# Positron annihilation rate from the contact pair correlation

**Conventions.** One positron at $\mathbf r_p$ and $N$ electrons at $\mathbf r_i$ move in a periodic cell of volume $V$ with a uniform neutralising background. The Hamiltonian is nonrelativistic, Coulombic and independent of spin. Wave functions are real. Lengths are in Bohr radii $a_0$, densities in $a_0^{-3}$, energies in hartree. Rates are in laboratory units, with $c$ the speed of light, $\alpha$ the fine-structure constant and $r_e=\alpha^2a_0$ the classical electron radius.

The electron density is $n=N/V=3/(4\pi r_s^3)$. Write $\mathbf x_i=\mathbf r_p-\mathbf r_i$ and $x_i=|\mathbf x_i|$. The electron–positron pair correlation function $g$ and the contact density $n_c$ are defined by

$$
n\,g(r)=\int\frac{d\Omega_{\mathbf r}}{4\pi}\Big\langle\sum_i\delta(\mathbf x_i-\mathbf r)\Big\rangle,\qquad
n_c=\Big\langle\sum_i\delta(\mathbf x_i)\Big\rangle=n\,g(0).\tag{1}
$$

A positron uncorrelated with the electrons has $g=1$.

## Problem 1. From contact density to rate

Take from lowest-order quantum electrodynamics that a slow electron–positron pair in the spin singlet annihilates into two photons at $4\pi r_e^2c$ times its probability density at contact, and that the two-photon rate of the triplet is zero. Let the gas be unpolarised, with total electron spin zero. Treat two-photon annihilation as the sole decay channel and as a weak perturbation that leaves the state unchanged, so that the lifetime is $\tau=1/\Gamma$. Express the rate $\Gamma$ through $r_s$ and $g(0)$.

**Solution.** With spins in units of $\hbar$, the product $\mathbf S_i\cdot\mathbf S_p$ is $-3/4$ in the singlet and $1/4$ in the triplet. The singlet projector is therefore $\tfrac14-\mathbf S_i\cdot\mathbf S_p$. Sum over the electrons:

$$
\Gamma=\frac{4\pi r_e^2c}{a_0^3}\Big\langle\sum_i\delta(\mathbf x_i)\Big(\frac14-\mathbf S_i\cdot\mathbf S_p\Big)\Big\rangle .
$$

The operator $\sum_i\delta(\mathbf x_i)\,\mathbf S_i$ is a vector under rotations of the electron spins. Its expectation value vanishes in a state of total electron spin zero, so the spin-dependent term drops out. What remains is the spin-averaged rate $\pi r_e^2c\,n_c/a_0^3$. Insert $r_e=\alpha^2a_0$ and $n_c=3g(0)/(4\pi r_s^3)$:

$$
\Gamma=\frac{\pi r_e^2c}{a_0^3}\,n_c=\Gamma_0\,\frac{g(0)}{r_s^3},\qquad
\Gamma_0=\frac{3\alpha^4c}{4a_0}.\tag{2}
$$

The constant is $\Gamma_0$ = 12.05 ns⁻¹. The many-body problem is reduced to the single number $g(0)$, the factor by which correlation multiplies the rate.

## Problem 2. The cusp

(a) Find $g'(0)/g(0)$ for an eigenstate $\Psi$.

(b) Consider the trial function

$$
\Psi_T=D(\mathbf r_1,\dots,\mathbf r_N)\,\exp\sum_iu(x_i),\tag{3}
$$

where $D$ holds the electron determinants and the electron–electron correlation factor and does not depend on $\mathbf r_p$. Which condition on $u$ gives it the same cusp?

**Solution.** (a) Let one electron approach the positron, with relative coordinate $\mathbf r$. Hold their centre of mass fixed and keep the other particles at a distance. The reduced mass is $\mu=1/2$, so the relative motion contributes

$$
-\frac{\nabla^2}{2\mu}-\frac1r=-\nabla^2-\frac1r
$$

to the Hamiltonian. Expand about contact:

$$
\Psi=\Psi_0+\Psi_1r+\mathbf v\cdot\mathbf r+O(r^2).
$$

The coefficients depend on the remaining coordinates. Since $\nabla^2r=2/r$ and $\nabla^2(\mathbf v\cdot\mathbf r)=0$, the singular part of $H\Psi$ is $-(2\Psi_1+\Psi_0)/r$. The other side of the Schrödinger equation, $E\Psi$, is finite. Hence $\Psi_1=-\Psi_0/2$, which is Kato's cusp condition for this pair.

Square $\Psi$ and average over the direction of $\mathbf r$. The term linear in $\mathbf v$ averages to zero, leaving $\Psi_0^2(1-r)+O(r^2)$. The factor $1-r$ does not depend on the remaining coordinates and survives the integration over them:

$$
g'(0)=-g(0).\tag{4}
$$

(b) $D$ is smooth at electron–positron contact and contributes to $\mathbf v$, with no term proportional to $r$. The exponential gives $\Psi_1=u'(0)\Psi_0$. The condition is $u'(0)=-1/2$.

## Problem 3. The positronium limit

Suppose that for $r_s\to\infty$ the positron binds one electron in the ground state of positronium, and that the contribution of the other electrons to $n_c$ tends to zero. Keep the spin state of Problem 1. Find the limiting $g(0)$ and $\Gamma$.

**Solution.** The normalised nodeless solution of $(-\nabla^2-1/r)\phi=E_0\phi$ is

$$
\phi(r)=\frac{e^{-r/2}}{\sqrt{8\pi}},\qquad E_0=-\frac14 .
$$

Its density $\phi^2=e^{-r}/(8\pi)$ obeys the cusp condition (4). Its radial moments are

$$
\langle r^k\rangle=\frac12\int_0^\infty r^{k+2}e^{-r}\,dr=\frac{(k+2)!}{2},\qquad k=-2,-1,0,\dots\tag{5}
$$

The contact density is $n_c=\phi^2(0)=1/(8\pi)$. Divide by $n$ and use (2):

$$
g(0)\simeq\frac{r_s^3}{6},\qquad
\Gamma\to\Gamma_{\rm Ps}=\frac{\Gamma_0}{6}=\frac{\alpha^4c}{8a_0}.\tag{6}
$$

Thus $\Gamma_{\rm Ps}$ = 2.008 ns⁻¹ and $\tau_{\rm Ps}=1/\Gamma_{\rm Ps}$ = 498 ps, close to half a nanosecond. The growth of $g(0)$ cancels the fall of the density, and the rate tends to a constant.

## Problem 4. Counting pairs in a bin

A sampled configuration has probability zero of lying at $\mathbf x_i=0$, so the delta function in (1) cannot be averaged as it stands. Replace it by a sphere of radius $\epsilon$ and volume $v=4\pi\epsilon^3/3$, with $\theta$ the unit step:

$$
B=\frac1v\sum_i\theta(\epsilon-x_i).
$$

Take $M$ independent configurations from $\Psi^2$. Assume that $g$ has an expansion in powers of $r$ through second order.

(a) Find the bias and the variance to leading order in $\epsilon$, and the best radius.

(b) Use the cusp to remove the leading bias.

**Solution.** (a) By (1) and (4),

$$
\langle B\rangle=\frac{3n}{\epsilon^3}\int_0^\epsilon r^2g(r)\,dr
=n_c\Big[1-\frac34\epsilon+O(\epsilon^2)\Big].\tag{7}
$$

One electron lies in the sphere with probability $p\simeq n_cv$; two do so with a probability of order $v^2$ at most. To leading order the count is 0 or 1, with mean $p$ and variance $p$. The relative variance of the average over $M$ configurations is then $1/(Mp)$. Add the squared bias to obtain the relative mean-square error:

$$
\Delta^2=\frac9{16}\epsilon^2+\frac{3}{4\pi n_cM\epsilon^3}.
$$

Set the derivative with respect to $\epsilon$ to zero:

$$
\epsilon_*=\Big(\frac{2}{\pi n_cM}\Big)^{1/5},\qquad
\Delta_*^2=\Big(\frac9{16}+\frac38\Big)\epsilon_*^2=\frac{15}{16}\epsilon_*^2 .
$$

The error falls as $M^{-1/5}$. For the positronium contact density and $M$ = 1000000, these formulas give $\epsilon_*$ = 0.110 and an error of 11 %.

(b) Give each counted pair the weight $e^{x_i}$:

$$
W=\frac1v\sum_ie^{x_i}\,\theta(\epsilon-x_i).
$$

By (4) the linear term cancels in the product

$$
e^rg(r)=g(0)+\tfrac12\,[g''(0)-g(0)]\,r^2+\dots
$$

The mean of $r^2$ over the sphere is $3\epsilon^2/5$, so

$$
\langle W\rangle=\frac{3n}{\epsilon^3}\int_0^\epsilon r^2e^rg(r)\,dr
=n_c\Big[1+\frac3{10}\Big(\frac{g''(0)}{g(0)}-1\Big)\epsilon^2+\dots\Big].\tag{8}
$$

The weight tends to 1 as $\epsilon\to0$, which leaves the leading variance unchanged. For $g''(0)\ne g(0)$, balancing $\epsilon^4$ against $1/(M\epsilon^3)$ gives $\epsilon\propto M^{-1/7}$ and an error proportional to $M^{-2/7}$.

## Problem 5. An estimator without a bin

Variational Monte Carlo samples the normalised density $P\propto\Psi_T^2$. Take $\Psi_T$ from (3), with bounded $D$, with $u'(0)=-1/2$, and with $u$ going smoothly to zero inside the cell.

(a) Construct an unbiased estimator of the contact density of $\Psi_T$ that has finite variance.

(b) Evaluate its variance for positronium.

**Solution.** (a) Choose a smooth radial function $f$ with $f(0)=1$ that vanishes beyond a radius lying inside the cell. Then $\delta(\mathbf x_i)=f(x_i)\,\delta(\mathbf x_i)$. Insert $\delta(\mathbf x_i)=-\nabla_p^2(1/x_i)/(4\pi)$ and integrate by parts twice in $\mathbf r_p$. The surface terms vanish with $f$:

$$
n_c=-\frac1{4\pi}\sum_i\int\frac{1}{x_i}\,\nabla_p^2\big[f(x_i)P\big]\,d\mathbf R ,
$$

where $\mathbf R$ collects all coordinates. Define

$$
\mathbf F=\nabla_p\ln P=2\sum_ju'(x_j)\,\hat{\mathbf x}_j ,
$$

so that $\nabla_pP=\mathbf FP$ and $\nabla_p^2P=(\nabla_p\cdot\mathbf F+F^2)P$. The product rule gives $n_c=\langle O\rangle_P$ with

$$
O=-\frac1{4\pi}\sum_i\frac1{x_i}\Big[f''+\frac{2f'}{x_i}+2f'\,\hat{\mathbf x}_i\cdot\mathbf F+f\,\big(\nabla_p\cdot\mathbf F+F^2\big)\Big],\tag{9}
$$

where $f$ and its derivatives are taken at $x_i$. The mean is the same for every admissible $f$; the variance depends on the singularities of $O$.

$\mathbf F$ is bounded, also at the nodes of $\Psi_T$, because $D$ does not contain $\mathbf r_p$. Its divergence is

$$
\nabla_p\cdot\mathbf F=2\sum_j\Big[u''(x_j)+\frac{2u'(x_j)}{x_j}\Big],
$$

which behaves as $-2/x_i$ for $x_i\to0$. The strongest singularity of $O$ is therefore

$$
O\simeq\frac{1-f'(0)}{2\pi x_i^2}.
$$

Its square, integrated with $x_i^2\,dx_i$, diverges at the origin unless $f'(0)=1$. With $f'(0)=1$ the remaining singularities are of the types $1/x_i$ and $1/(x_ix_j)$ with $j\ne i$. Both are square integrable in three dimensions. The variance is then finite, and by the central limit theorem the error falls as $M^{-1/2}$.

(b) For $P=e^{-r}/(8\pi)$ the decay of $P$ removes the surface terms, so $f=1+r$ is admissible. From

$$
\nabla^2\big[(1+r)e^{-r}\big]=(r-3)\,e^{-r}
$$

follows

$$
O=\frac1{4\pi}\Big(\frac3r-1\Big).
$$

By (5), $\langle r^{-1}\rangle=\langle r^{-2}\rangle=1/2$. Hence

$$
\langle O\rangle=\frac1{8\pi},\qquad
\operatorname{Var}O=\frac{9}{16\pi^2}\Big(\frac12-\frac14\Big)=9\,n_c^2 .
$$

The relative error is $3/\sqrt M$. For the same 1000000 configurations it is 0.30 %, against 11 % for the plain bin at its best radius.

## Problem 6. The error of the trial function

Diffusion Monte Carlo with importance sampling yields the mixed distribution $\Psi_T\Phi$, where $\Phi$ is the lowest state with the nodes of $\Psi_T$. Write $\Psi_T=\Phi+\eta\chi$, with $\langle\Phi|\Phi\rangle=1$ and $\langle\Phi|\chi\rangle=0$.

(a) Combine the variational and mixed averages of $\hat n_c=\sum_i\delta(\mathbf x_i)$ so as to obtain $n_c=\langle\Phi|\hat n_c|\Phi\rangle$ with an error of order $\eta^2$.

(b) Work this out for positronium with $\Psi_T\propto(1+\eta r^2)\phi$, which has the correct cusp for every $\eta$.

**Solution.** (a) Expand both averages:

$$
n_{\rm var}=\frac{\langle\Psi_T|\hat n_c|\Psi_T\rangle}{\langle\Psi_T|\Psi_T\rangle}=n_c+2\eta\,\langle\Phi|\hat n_c|\chi\rangle+O(\eta^2),
$$

$$
n_{\rm mix}=\frac{\langle\Phi|\hat n_c|\Psi_T\rangle}{\langle\Phi|\Psi_T\rangle}=n_c+\eta\,\langle\Phi|\hat n_c|\chi\rangle .
$$

The linear terms cancel in the extrapolated estimator

$$
n_{\rm ext}=2n_{\rm mix}-n_{\rm var}=n_c+O(\eta^2).\tag{10}
$$

For the mixed distribution, (9) would require derivatives of $\Phi$. The weighted bin $W$ requires positions alone. Each factor of $\Psi_T\Phi$ has the spherically averaged logarithmic slope $-1/2$ at contact, so the mixed pair function obeys (4), and $W$ has no bias linear in $\epsilon$.

(b) The factor $1+\eta r^2$ equals 1 at contact, so the averages change through their normalisation. With $\langle r^2\rangle=12$ and $\langle r^4\rangle=360$ from (5),

$$
\frac{n_{\rm var}}{n_c}=\frac1{1+24\eta+360\eta^2},\qquad
\frac{n_{\rm mix}}{n_c}=\frac1{1+12\eta}.
$$

The expansions are $1-24\eta+216\eta^2$ and $1-12\eta+144\eta^2$. Equation (10) gives

$$
\frac{n_{\rm ext}}{n_c}=1+72\eta^2+O(\eta^3).
$$

For the energy, use $(H-E_0)\,r^2\phi=(2r-6)\phi$ with $\langle r\rangle=3$ and $\langle r^3\rangle=60$:

$$
E_{\rm var}-E_0=\frac{48\eta^2}{1+24\eta+360\eta^2}.
$$

For an assumed $\eta$ = 0.005, the unexpanded expressions give:

| Quantity | Relative error (%) |
|---|---|
| Variational energy, relative to the binding energy | 0.43 |
| Variational contact density | −11.4 |
| Mixed contact density | −5.66 |
| Extrapolated contact density | 0.11 |

The variational energy is wrong in second order and the variational rate in first order. A small energy error thus does not imply an equally small error in $\Gamma$.

## Problem 7. A pair function for finite density

In the infinite gas, assume the model form

$$
g(r)=1+A\,e^{-br},\qquad b>0,
$$

and complete screening: the cloud around the positron holds one excess electron. Fix $A$ and $b$ by this sum rule and the cusp. Find $\Gamma(r_s)$ and its behaviour at low density.

**Solution.** The sum rule reads

$$
n\int(g-1)\,d^3r=\frac{8\pi nA}{b^3}=\frac{6A}{r_s^3b^3}=1 ,
$$

so $A=r_s^3b^3/6>0$. The cusp (4) reads $Ab=1+A$. It gives $A=1/(b-1)$ and hence $b>1$. Equate the two expressions for $A$:

$$
b^3(b-1)=\frac{6}{r_s^3}.\tag{11}
$$

For $b>1$ the left side rises monotonically from 0 to infinity. There is one root, and it decreases to 1 as $r_s\to\infty$. The contact value is

$$
g(0)=1+A=\frac{b}{b-1}=\frac{r_s^3}{6}\,b^4 .
$$

Insert this in (2) and use (6):

$$
\Gamma=\Gamma_{\rm Ps}\,b^4,\qquad \tau=\frac{\tau_{\rm Ps}}{b^4}.\tag{12}
$$

The lifetime of the model rises monotonically with $r_s$ and approaches $\tau_{\rm Ps}$ from below.

For low density put $y=6/r_s^3$. Equation (11) gives $b=1+y-3y^2+O(y^3)$, and so $b^4=1+4y-6y^2+O(y^3)$. Therefore

$$
g(0)=\frac{r_s^3}{6}+4+O(r_s^{-3}),\qquad
\Gamma=\Gamma_{\rm Ps}\Big[1+\frac{24}{r_s^3}+O(r_s^{-6})\Big].
$$

The excess density is $n(g-1)=b^3e^{-br}/(8\pi)$, which tends to $\phi^2$. The model thus reproduces the positronium limit supposed in Problem 3.

## Problem 8. Two model alkali metals

Represent an alkali metal by its conduction electrons alone, as a uniform unpolarised gas with the pair function of Problem 7. Take the assumed density parameters $r_s$ = 4 (model I) and $r_s$ = 5.5 (model II). All results below belong to these models.

(a) Compute the lifetimes with and without correlation.

(b) At which $r_s$ does the lifetime reach the fraction $q$ = 0.9 of $\tau_{\rm Ps}$?

(c) A simulation samples this pair function with a bin of radius $\epsilon$ = 0.5. Which lifetimes do $B$ and $W$ give for $M\to\infty$?

**Solution.** (a) Solve (11) for $b$ and apply (12). Without correlation, $g(0)=1$ and (2) gives $\tau=r_s^3/\Gamma_0$.

| Quantity | Model I | Model II |
|---|---|---|
| $b$ | 1.075 | 1.033 |
| $g(0)$ | 14.3 | 31.5 |
| Positronium term $r_s^3/6$ | 10.7 | 27.7 |
| $\Gamma$ (ns⁻¹) | 2.69 | 2.28 |
| $\tau$ (ps) | 372 | 438 |
| $\tau/\tau_{\rm Ps}$ | 0.748 | 0.879 |
| $\tau$ without correlation (ns) | 5.31 | 13.8 |

From I to II the density falls by a factor of 2.60, and the uncorrelated lifetime grows by that factor. The correlated lifetime grows by a factor of 1.18, since the rise of $g(0)$ offsets most of the loss of density.

(b) By (12), $b=q^{-1/4}$ = 1.027. Equation (11) gives

$$
r_s=\Big[\frac{6}{b^3(b-1)}\Big]^{1/3},
$$

which is 5.92, a gas somewhat more dilute than model II.

(c) The rate is linear in the contact density. The apparent lifetimes are therefore $\tau\,n_c/\langle B\rangle$ and $\tau\,n_c/\langle W\rangle$. In the model $g''(0)/g(0)=Ab^2/(1+A)=b$. The leading relative bias of $W$ in (8) is then $3(b-1)\epsilon^2/10$, which vanishes in the positronium limit. The leading relative bias of $B$ is $-3\epsilon/4$ at every density. Evaluating the integrals in (7) and (8) without expansion gives:

| Lifetime (ps) | Model I | Model II |
|---|---|---|
| From the plain bin $B$ | 536 | 632 |
| From the weighted bin $W$ | 370 | 437 |
| From $g(0)$ | 372 | 438 |

The plain bin puts both lifetimes above $\tau_{\rm Ps}$, in conflict with (12). The weighted bin recovers both to better than one per cent. The lifetimes of the two model metals, 372 ps and 438 ps, rise with falling density towards the spin-averaged positronium value of 498 ps.

The lifetime $\tau$ from (11) and (12) is plotted against $r_s$, together with the apparent lifetimes from $B$ and $W$ at the fixed radius $\epsilon$ = 0.5. It rises steeply at high density and then levels off below $\tau_{\rm Ps}$. The weighted bin follows it closely, whereas the plain bin lies too high throughout and crosses $\tau_{\rm Ps}$ before $r_s$ reaches the value of model I.

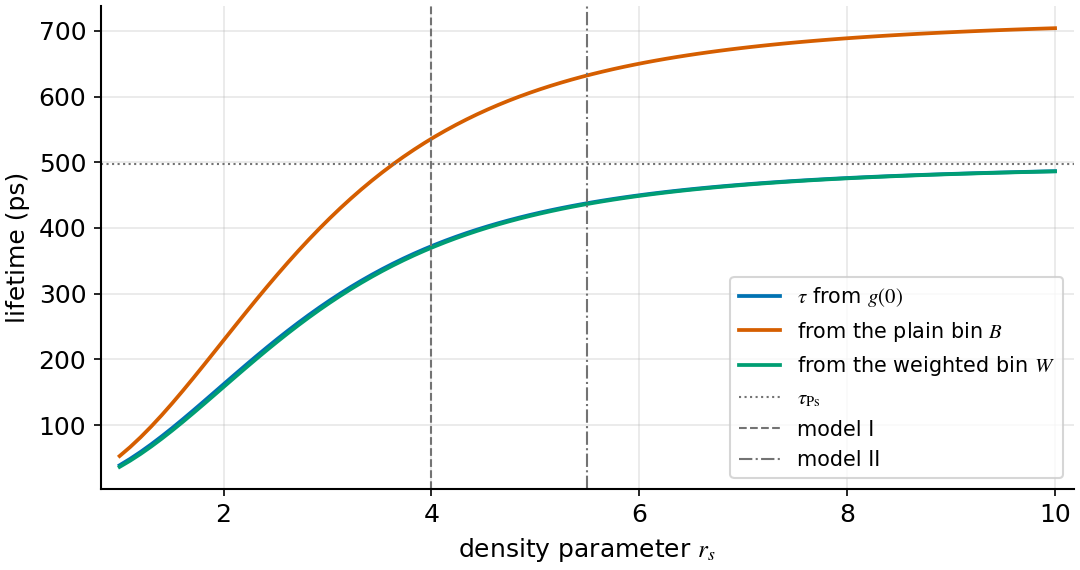

